\section{Electrostrictive Brillouin gain and static electrostrictive index}

An optical field draws a transparent liquid into regions of high intensity, and the resulting density change alters the refractive index. Two counterpropagating waves drive a travelling density grating, which transfers power from the wave of higher frequency to the other. A single steady beam produces a static index change. Both effects follow from one force density and one coupling constant.

\subsection{Premises and conventions}

SI units are used. The relative permittivity at optical frequencies is $\varepsilon=n^2$, and $c$ is the speed of light in vacuum. The premises are as follows.
\begin{enumerate}
\item The undisturbed liquid is at rest, isotropic, nonmagnetic and transparent, with uniform density $\rho_0$. Its $\varepsilon$ depends on the density $\rho$ alone, and dispersion between the two optical frequencies is neglected.
\item The density change $\rho'=\rho-\rho_0$ is kept to second order in the optical field, and the hydrodynamic equations are linearised.
\item The sound wave is adiabatic, with speed $v$, and is damped by viscosity.
\item For the gain, the optical waves are plane, steady and polarised along $x$. Their envelopes vary little over an optical wavelength and over the sound decay length.
\end{enumerate}
The electrostrictive constant is
\begin{equation}
\gamma_e=\rho_0\left(\frac{d\varepsilon}{d\rho}\right)_{\rho_0},
\qquad \delta\varepsilon=\gamma_e\frac{\rho'}{\rho_0}.
\label{eq:gamma}
\end{equation}
It can be expressed through the photoelastic coefficient $p_{12}$. A longitudinal strain $S=\partial_z\xi$, with displacement $\xi$ along $z$, changes the inverse permittivity for $x$ polarisation by $\delta(1/\varepsilon)=p_{12}S$. Hence $\delta\varepsilon=-n^4p_{12}S$. Mass conservation gives $S=-\rho'/\rho_0$ to first order, so that
\begin{equation}
\gamma_e=n^4p_{12}.
\label{eq:p12}
\end{equation}
In a liquid $\delta\varepsilon$ depends on the density and not on the direction of the strain. Therefore $p_{11}=p_{12}$, and the same $\gamma_e$ describes a sound wave and a uniform compression.

\subsection{The driven acoustic equation}

Let $\langle\cdots\rangle$ denote an average over optical periods that retains the slow beat. The Korteweg--Helmholtz force density of a field in a transparent liquid is
\begin{equation}
\mathbf f=-\frac{\varepsilon_0}{2}\langle E^2\rangle\nabla\varepsilon
+\frac{\varepsilon_0}{2}\nabla\left(\langle E^2\rangle\rho\frac{d\varepsilon}{d\rho}\right).
\end{equation}
Since $\nabla\varepsilon$ is itself of second order in the field, the first term is of fourth order. To second order,
\begin{equation}
\mathbf f=\frac{\varepsilon_0\gamma_e}{2}\nabla\langle E^2\rangle .
\label{eq:force}
\end{equation}
The Abraham force adds a term proportional to $\partial_t\langle\mathbf E\times\mathbf H\rangle$. It vanishes for a steady beam. For the two waves introduced below, the magnetic amplitudes are $n\varepsilon_0cA_1$ and $-n\varepsilon_0cA_2$, so the beat part of $\mathbf E\times\mathbf H$ is proportional to $-A_1A_2^*+A_1A_2^*=0$. Equation \eqref{eq:force} therefore suffices in both cases.

For irrotational flow with velocity $\mathbf u$, the linearised equations of continuity and momentum are
\begin{align}
\partial_t\rho'+\rho_0\nabla\cdot\mathbf u&=0,\\
\rho_0\partial_t\mathbf u&=-v^2\nabla\rho'+\eta_L\nabla(\nabla\cdot\mathbf u)+\mathbf f .
\end{align}
Here the adiabatic pressure change is $p'=v^2\rho'$, and $\eta_L=\eta_b+\tfrac43\eta$ combines the bulk viscosity $\eta_b$ and the shear viscosity $\eta$. Take the divergence of the momentum equation and insert $\nabla\cdot\mathbf u=-\partial_t\rho'/\rho_0$. With $\Gamma'=\eta_L/\rho_0$ this gives
\begin{equation}
\partial_t^2\rho'-v^2\nabla^2\rho'-\Gamma'\nabla^2\partial_t\rho'
=-\frac{\varepsilon_0\gamma_e}{2}\nabla^2\langle E^2\rangle .
\label{eq:sound}
\end{equation}

\subsection{The density grating}

Let the pump, labelled 1, travel towards $+z$ and the Stokes wave, labelled 2, towards $-z$:
\begin{equation}
E=A_1(z)e^{i(k_1z-\omega_1t)}+A_2(z)e^{i(-k_2z-\omega_2t)}+\text{c.c.},
\qquad k_j=\frac{n\omega_j}{c}.
\end{equation}
With this convention the intensities, both counted positive, are
\begin{equation}
I_j=2n\varepsilon_0c|A_j|^2 .
\label{eq:intensity}
\end{equation}
Set $\Omega=\omega_1-\omega_2>0$ and $q=k_1+k_2$. The averaged square of the field is
\begin{equation}
\langle E^2\rangle=2|A_1|^2+2|A_2|^2+\left[2A_1A_2^*e^{i(qz-\Omega t)}+\text{c.c.}\right].
\end{equation}
The beat travels with the pump. Insert $\rho'=Re^{i(qz-\Omega t)}+\text{c.c.}$ into \eqref{eq:sound} and drop derivatives of the envelopes, as premise 4 permits. On the right, $-\nabla^2$ gives $q^2$. The result is
\begin{equation}
R=\frac{\varepsilon_0\gamma_eq^2A_1A_2^*}{v^2q^2-\Omega^2-i\Omega\Gamma_B},
\qquad \Gamma_B=\Gamma'q^2 .
\label{eq:R}
\end{equation}

\subsection{The frequency shift}

Resonance occurs at $\Omega=vq$. Since $q=n(\omega_1+\omega_2)/c=n(2\omega_1-\Omega)/c$, the condition reads $\Omega=\beta(2\omega_1-\Omega)$ with $\beta=nv/c$. Its solution is
\begin{equation}
\Omega_B=\frac{2\beta\omega_1}{1+\beta}.
\end{equation}
To leading order in $\beta$, and with $\omega=\omega_1$,
\begin{equation}
\boxed{\;\Omega_B=\frac{2nv\omega}{c}\;},\qquad q=\frac{2n\omega}{c}.
\label{eq:shift}
\end{equation}
If $\Omega$ is scanned at fixed $\omega_1$, then $vq$ changes by $-\beta$ times the change of $\Omega$. To the same order, $q$ may therefore be held fixed across the resonance.

\subsection{Scattering from the grating}

With $\delta\varepsilon=\gamma_e\rho'/\rho_0$, the optical wave equation is
\begin{equation}
\partial_z^2E-\frac{n^2}{c^2}\partial_t^2E=\frac{1}{c^2}\partial_t^2(\delta\varepsilon\,E).
\end{equation}
The part of $\delta\varepsilon\,E$ that oscillates as $e^{i(-k_2z-\omega_2t)}$ through the grating is $(\gamma_e/\rho_0)R^*A_1$. The time-independent part of $\delta\varepsilon$ is real. It changes the phases of the waves but not their intensities, and is omitted here. Dropping $\partial_z^2A_2$, one has
\begin{equation}
-2ik_2\frac{dA_2}{dz}=-\frac{\omega_2^2\gamma_e}{c^2\rho_0}R^*A_1,
\end{equation}
and division by $-2ik_2$ gives
\begin{equation}
\frac{dA_2}{dz}=-\frac{i\omega_2\gamma_e}{2nc\rho_0}R^*A_1 .
\label{eq:A2}
\end{equation}
Insert \eqref{eq:R} and write $D=(v^2q^2-\Omega^2)^2+\Omega^2\Gamma_B^2$. Because
\begin{equation}
\operatorname{Re}\frac{-i}{v^2q^2-\Omega^2+i\Omega\Gamma_B}=-\frac{\Omega\Gamma_B}{D},
\end{equation}
the squared amplitude obeys
\begin{equation}
\frac{d|A_2|^2}{dz}=-\frac{\omega_2\varepsilon_0\gamma_e^2q^2}{nc\rho_0}
\frac{\Omega\Gamma_B}{D}|A_1|^2|A_2|^2 .
\end{equation}
Conversion to intensities with \eqref{eq:intensity} yields
\begin{equation}
\frac{dI_2}{dz}=-gI_1I_2,\qquad
g=\frac{\omega_2\gamma_e^2q^2}{2n^2c^2\rho_0}\frac{\Omega\Gamma_B}{D}.
\label{eq:g}
\end{equation}
The Stokes wave travels towards $-z$, so the minus sign means growth along its own direction.

The same steps for the pump, whose source is $(\gamma_e/\rho_0)RA_2$, give
\begin{equation}
\frac{dI_1}{dz}=-\frac{\omega_1}{\omega_2}gI_1I_2 .
\end{equation}
Hence $I_1/\omega_1-I_2/\omega_2$ does not depend on $z$: each photon lost by the pump appears in the Stokes wave. The net optical flux along $+z$ is $I_1-I_2$, and the optical power lost per volume is
\begin{equation}
-\frac{d(I_1-I_2)}{dz}=\frac{\Omega}{\omega_2}gI_1I_2 .
\label{eq:loss}
\end{equation}
This can be compared with the viscous heating $\eta_L\overline{(\partial_zu)^2}$, where the bar denotes an average over the sound period. Continuity gives $\partial_zu=-\partial_t\rho'/\rho_0$, so the heating is
\begin{equation}
\eta_L\frac{2\Omega^2|R|^2}{\rho_0^2}
=\frac{\Gamma_B\Omega^2\gamma_e^2q^2}{2n^2c^2\rho_0D}I_1I_2 .
\end{equation}
By \eqref{eq:g} this equals \eqref{eq:loss}. The energy balance closes.

\subsection{Peak gain and line shape}

Let $\Gamma_B\ll\Omega_B$ and $|\Omega-\Omega_B|\ll\Omega_B$. Then $v^2q^2-\Omega^2\simeq2\Omega_B(\Omega_B-\Omega)$, and
\begin{equation}
\frac{\Omega\Gamma_B}{D}\simeq\frac{1}{\Omega_B\Gamma_B}
\frac{(\Gamma_B/2)^2}{(\Omega-\Omega_B)^2+(\Gamma_B/2)^2}.
\end{equation}
This is a Lorentzian of full width $\Gamma_B$ at half maximum, in angular frequency. At its centre, insert $\Omega_B=vq$, $q=2n\omega/c$ and, to leading order in $\beta$, $\omega_2=\omega$ into \eqref{eq:g}:
\begin{equation}
g_B=\frac{\omega\gamma_e^2q}{2n^2c^2\rho_0v\Gamma_B}
=\frac{\omega\gamma_e^2}{2n^2c^2\rho_0v\Gamma_B}\,\frac{2n\omega}{c}.
\end{equation}
Therefore
\begin{equation}
\boxed{\;g_B=\frac{\gamma_e^2\omega^2}{nvc^3\rho_0\Gamma_B}\;},
\qquad
g(\Omega)=g_B\frac{(\Gamma_B/2)^2}{(\Omega-\Omega_B)^2+(\Gamma_B/2)^2}.
\label{eq:gB}
\end{equation}
If $I_1$ may be taken as constant over a length $L$, integration of \eqref{eq:g} gives $I_2(0)=I_2(L)\exp(gI_1L)$.

\subsection{The static index}

Now consider one steady beam of intensity $I$ and finite width in a large vessel whose dark region is held at pressure $p_0$. The beam stays on until the flow has ceased and the temperature has returned to that of the surroundings. With $\mathbf u=0$, the force balance is
\begin{equation}
\nabla\left(p-\frac{\varepsilon_0\gamma_e}{2}\langle E^2\rangle\right)=0 .
\end{equation}
The bracket equals $p_0$ in the dark region and hence everywhere. Inside the beam the pressure exceeds $p_0$ by
\begin{equation}
p'=\frac{\varepsilon_0\gamma_e}{2}\langle E^2\rangle .
\end{equation}
The temperature is unchanged, so the isothermal compressibility $C_T=\rho_0^{-1}(\partial\rho/\partial p)_T$ relates density and pressure: $\rho'/\rho_0=C_Tp'$. With \eqref{eq:gamma},
\begin{equation}
\delta\varepsilon=\frac{\varepsilon_0\gamma_e^2C_T}{2}\langle E^2\rangle .
\end{equation}
For a single wave $\langle E^2\rangle=2|A|^2=I/(n\varepsilon_0c)$. From $\varepsilon=n^2$ the first-order index change is $\delta n=\delta\varepsilon/(2n)$. Defining $n_2$ by $\delta n=n_2I$ gives
\begin{equation}
\boxed{\;n_2=\frac{\gamma_e^2C_T}{4n^2c}\;}.
\label{eq:n2}
\end{equation}

If the flow has ceased but no heat has been exchanged, the time-independent form of \eqref{eq:sound} applies, and $C_T$ is replaced by the adiabatic compressibility $C_S=1/(\rho_0v^2)$. The corresponding index coefficient is $n_2^{S}=\gamma_e^2/(4n^2c\rho_0v^2)$. Division of \eqref{eq:gB} by $n_2^{S}$ and use of \eqref{eq:shift} give
\begin{equation}
g_B=\frac{2\omega}{c}\,\frac{\Omega_B}{\Gamma_B}\,n_2^{S}.
\label{eq:link}
\end{equation}
The peak gain is thus the adiabatic static response multiplied by the acoustic quality factor $\Omega_B/\Gamma_B$ and by $2\omega/c$. Both $g_B$ and $n_2$ contain $\gamma_e^2$, so neither depends on the sign of $p_{12}$.

\subsection{Illustration: a model of liquid water}

Liquid water at a vacuum wavelength of 532 nm is represented by a model liquid. Its constants are all assumed: refractive index 1.33, photoelastic coefficient 0.3, density 1000 kg\,m$^{-3}$, sound speed 1500 m\,s$^{-1}$, longitudinal viscosity $\eta_L$ of 0.004 Pa\,s and isothermal compressibility 4.5 × 10⁻¹⁰ Pa$^{-1}$. The results below belong to this model.

Equation \eqref{eq:p12} gives $\gamma_e$ = 0.939. The optical angular frequency is 3.54 × 10¹⁵ s$^{-1}$ and the grating wavenumber is 3.14 × 10⁷ m$^{-1}$. The frequency shift and linewidth follow as
\begin{itemize}
\item $\Omega_B/2\pi$ = 7.50 GHz,
\item $\Gamma_B/2\pi$ = 0.628 GHz.
\end{itemize}
Their ratio $\Gamma_B/\Omega_B$ is 0.0838. The half-value width of the factor $\Omega\Gamma_B/D$, found numerically without the Lorentzian approximation and measured relative to its value at $\Omega_B$, agrees with $\Gamma_B$ to within one part in a thousand.

A larger viscosity lowers and broadens the gain peak but leaves it close to $\Omega_B$. The curves show $g$ from \eqref{eq:g}, with $\omega_2=\omega$ and $q=2n\omega/c$, for $\eta_L$ = 0.004, 0.006 and 0.008 Pa\,s. The vacuum wavelength of 532 nm and the other constants of the model are held fixed.

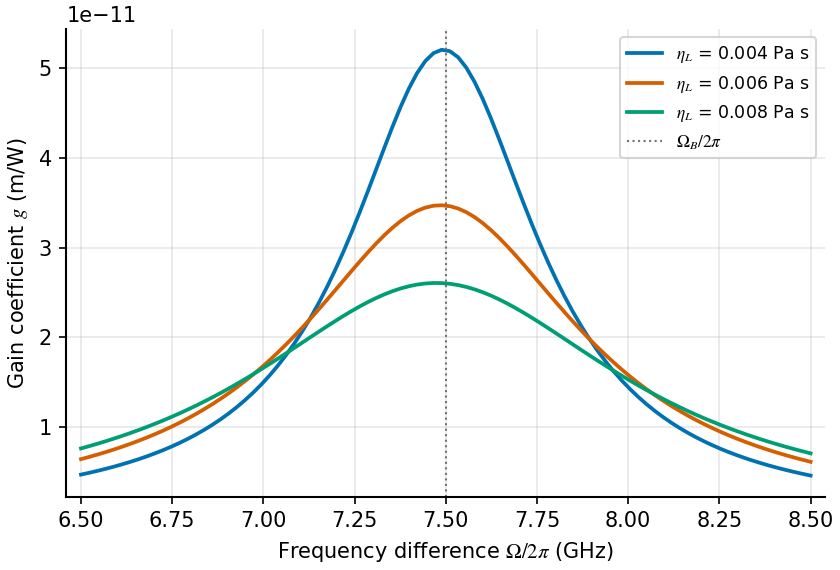

The peak gain coefficient and the static index coefficient are
\begin{itemize}
\item $g_B$ = 5.21 × 10⁻¹¹ m\,W$^{-1}$,
\item $n_2$ = 1.87 × 10⁻¹⁹ m$^2$\,W$^{-1}$.
\end{itemize}
For a constant pump intensity of 10¹² W\,m$^{-2}$ over a length of 1 cm, the exponent $g_BI_1L$ is 0.521, and the Stokes intensity grows by a factor of 1.68. The sound decay length $v/\Gamma_B$ is 0.380 $\mu$m, while the gain length $1/(g_BI_1)$ is 1.92 cm, so the local acoustic response used in \eqref{eq:R} is consistent with premise 4. A single steady beam of the same intensity raises the refractive index by $n_2I$ = 1.87 × 10⁻⁷.